# Reading $f_T$ of a GaAs HBT from its short-circuit current gain

The transition frequency $f_T$ is defined here as the frequency at which the −20 dB/decade line of $|h_{21}|$, extended, reaches 1. The task is to find $f_T$ and the forward transit time $\tau_F$ from a curve of $|h_{21}|$. A wrong attempt comes first and is then repaired. Cover the text below each **Predict** prompt until you have an answer.

## The model

Take an npn transistor in forward active operation, without series resistances and without delay in its transconductance. Currents into the terminals are positive, phasors vary as $e^{j\omega t}$, $\omega=2\pi f$, and $V_T=k_BT/q$. The transport current and the static base current are

$$i_T=I_S\,e^{v_{BE}/V_T}\left(1+\frac{v_{CE}}{V_A}\right),\qquad i_{B,\text{dc}}=I_{B0}\,e^{v_{BE}/(n_BV_T)} .$$

The base also supplies the stored charge $\tau_F i_T$, the emitter depletion capacitance $C_{je}$ and the base–collector capacitance $C_\mu$. At the bias point $i_T=I_C$ and $i_{B,\text{dc}}=I_B$.

**Predict:** the base ideality is $n_B$, not 1. Does $r_\pi$ equal $V_T/I_B$?

It does not. Differentiating at the bias point gives

$$g_m=\frac{I_C}{V_T},\quad r_\pi=\frac{n_BV_T}{I_B}=\frac{\beta_0}{g_m},\quad \beta_0=n_B\frac{I_C}{I_B},\quad r_o=\frac{V_A+V_{CE}}{I_C},\quad C_\pi=g_m\tau_F+C_{je}.$$

Here $\beta_0$ is the small-signal gain, which is $n_B$ times the dc gain. The derivative for $C_\pi$ is taken at fixed $v_{CE}$.

With the collector shorted to the emitter for signals, $v_{ce}=0$, so $r_o$ carries no current. The terminal currents are $i_c=(g_m-j\omega C_\mu)v_{be}$ and $i_b=[1/r_\pi+j\omega(C_\pi+C_\mu)]v_{be}$. Hence

$$h_{21}=\frac{i_c}{i_b}=\frac{g_m-j\omega C_\mu}{1/r_\pi+j\omega C},\qquad C=C_\pi+C_\mu .$$

If the numerator is replaced by $g_m$ and $1/r_\pi$ is dropped, $|h_{21}|$ becomes $g_m/(\omega C)$. This is the −20 dB/decade line, and it reaches 1 at $f_T=g_m/(2\pi C)$.

## The device and its curve

The bias is $I_C=$ 10 mA and $V_{CE}=$ 2 V at 300 K, with $n_B=$ 1.3. The model assumes a dc gain of 80, $V_A=$ 100 V and $C_{je}=$ 0.15 pF. The collector junction is an assumed depleted GaAs layer of area 1000 µm² and width 300 nm. With the compiled static dielectric constant $\varepsilon_r=$ 12.87 (300 K, Rakita 2019), $C_\mu=\varepsilon_r\varepsilon_0A/W=$ 0.380 pF.

These inputs give $g_m=$ 387 mS, $\beta_0=$ 104, $r_\pi=$ 269 Ω and $r_o=$ 10.2 kΩ.

The curve to be read is calculated from $h_{21}$ with an assumed $\tau_F=$ 1.2 ps. A correct reading must return this value.

| $f$ (GHz) | $\lvert h_{21}\rvert$ |
|---|---|
| 3 | 20.3 |
| 10 | 6.19 |
| 30 | 2.10 |
| 67.0 | 1 |

## Wrong attempt

> **This attempt is wrong. One of its lines is faulty.**
>
> 1. The curve crosses $|h_{21}|=1$ at $f_1=$ 67.0 GHz.
> 2. Therefore $f_T=f_1=$ 67.0 GHz.
> 3. From $f_T=g_m/(2\pi C)$, the total capacitance is $C=$ 0.919 pF.
> 4. Therefore $\tau_F=(C-C_\mu-C_{je})/g_m=$ 1.01 ps.

**Predict:** which reading in the table could test line 2 without using the known $\tau_F$?

## The symptom

Use the reading at 10 GHz. The numerator of $h_{21}$ has magnitude $\sqrt{g_m^2+\omega^2C_\mu^2}\ge g_m$, so the model requires

$$|h_{21}(f)|\ \ge\ \frac{\beta_0}{\sqrt{1+(\beta_0f/f_T)^2}} .$$

Inserting $f_T=f_1$ gives a lower bound of 6.69 at 10 GHz. The table shows 6.19, which lies below the bound. The claimed $f_T$ is therefore too high.

## The faulty line

Line 2 is at fault. It replaces the crossing of the extended line by the crossing of the full curve. The line has the numerator $g_m$, while the curve has $g_m-j\omega C_\mu$. At $f_1$ the ratio $\omega C_\mu/g_m$ is 0.413, and this term lifts the curve above the line.

**Predict:** what does $|h_{21}|$ approach as $f\to\infty$?

It approaches $\kappa=C_\mu/C$, here 0.382, rather than zero. The fall of the curve must therefore flatten.

## The mended derivation

Define the pole and zero frequencies

$$f_\beta=\frac{1}{2\pi r_\pi C}=\frac{f_T}{\beta_0},\qquad f_z=\frac{g_m}{2\pi C_\mu}=\frac{f_T}{\kappa}.$$

A −20 dB/decade line has $|h_{21}|\propto 1/f$. Extending it from a reading at $f$ down to gain 1 gives the frequency $f\,|h_{21}(f)|$. Taking the magnitude of $h_{21}$,

$$f\,|h_{21}(f)|=f_T\sqrt{\frac{1+(f/f_z)^2}{1+(f_\beta/f)^2}} .$$

The pole makes the estimate too low and the zero makes it too high.

**Predict:** is there a frequency at which the two errors cancel?

They cancel when $f/f_z=f_\beta/f$, that is, at

$$f_m=\sqrt{f_\beta f_z}=\frac{f_T}{\sqrt{\beta_0\kappa}} .$$

There $f_m|h_{21}(f_m)|=f_T$. For this device $f_m=$ 9.82 GHz, so the reading at 10 GHz is well placed:

| $f$ (GHz) | $f\,\lvert h_{21}\rvert$ (GHz) |
|---|---|
| 3 | 60.8 |
| 10 | 61.9 |
| 30 | 63.0 |
| 67.0 | 67.0 |

The mended line 2 reads $f_T=$ 61.9 GHz. Lines 3 and 4 then give $C=$ 0.994 pF and $\tau_F=$ 1.20 ps, which agrees with the value used to calculate the curve to within one part in a thousand. The pole lies at $f_\beta=f_T/\beta_0=$ 0.596 GHz.

The estimate $f\,|h_{21}|$ climbs steeply near the pole, is nearly level around $f_m$, where it meets $f_T$, and climbs again at higher frequencies; the rightmost reading, at $|h_{21}|=1$, lies clearly above $f_T$. The curve is the full model plotted against the reading frequency $f$, with the bias held at $I_C=$ 10 mA and $V_{CE}=$ 2 V, the temperature at 300 K and $\tau_F$ at 1.2 ps.

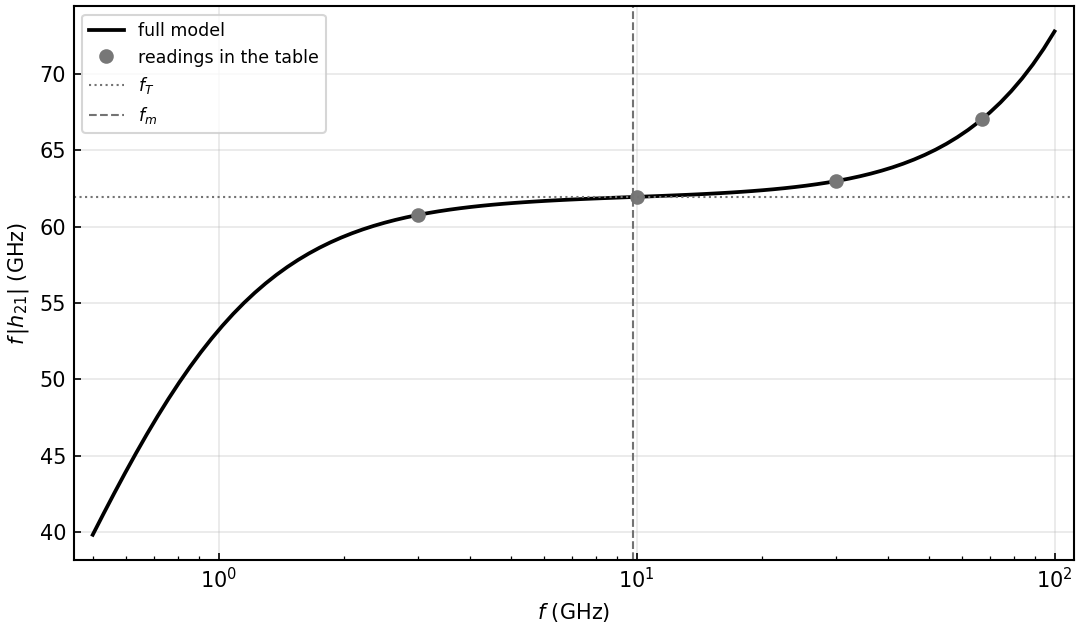

## The size of the error

To find the crossing of the full curve, set $f|h_{21}|=f$ at $f=f_1$ and square:

$$f_T^2\left(1+\frac{f_1^2}{f_z^2}\right)=f_1^2+f_\beta^2 .$$

Dividing by $f_T^2$ and solving for $f_1$ gives

$$\frac{f_1}{f_T}=\sqrt{\frac{1-1/\beta_0^2}{1-\kappa^2}} .$$

**Predict:** on which side of $f_T$ does the crossing lie?

For $\beta_0>1$ and $\kappa<1$, it lies above $f_T$ when $\beta_0\kappa>1$. Here $\beta_0\kappa=$ 39.7, and the crossing overstates $f_T$ by 8.2 %.

The transit time suffers more. Since $\tau_F=1/(2\pi f_T)-(C_\mu+C_{je})/g_m$, the slip changes it by

$$\Delta\tau_F=\frac{1}{2\pi f_1}-\frac{1}{2\pi f_T}=\text{−0.195 ps}.$$

This makes $\tau_F$ too small by 16 %. The relative error grows because the subtracted term $(C_\mu+C_{je})/g_m$ stays fixed while the remainder shrinks.

These percentages belong to the model device with its assumed parameters. The formula for $f_1/f_T$ holds for any device that meets the premises of the model and has $\beta_0>1$ and $0<\kappa<1$.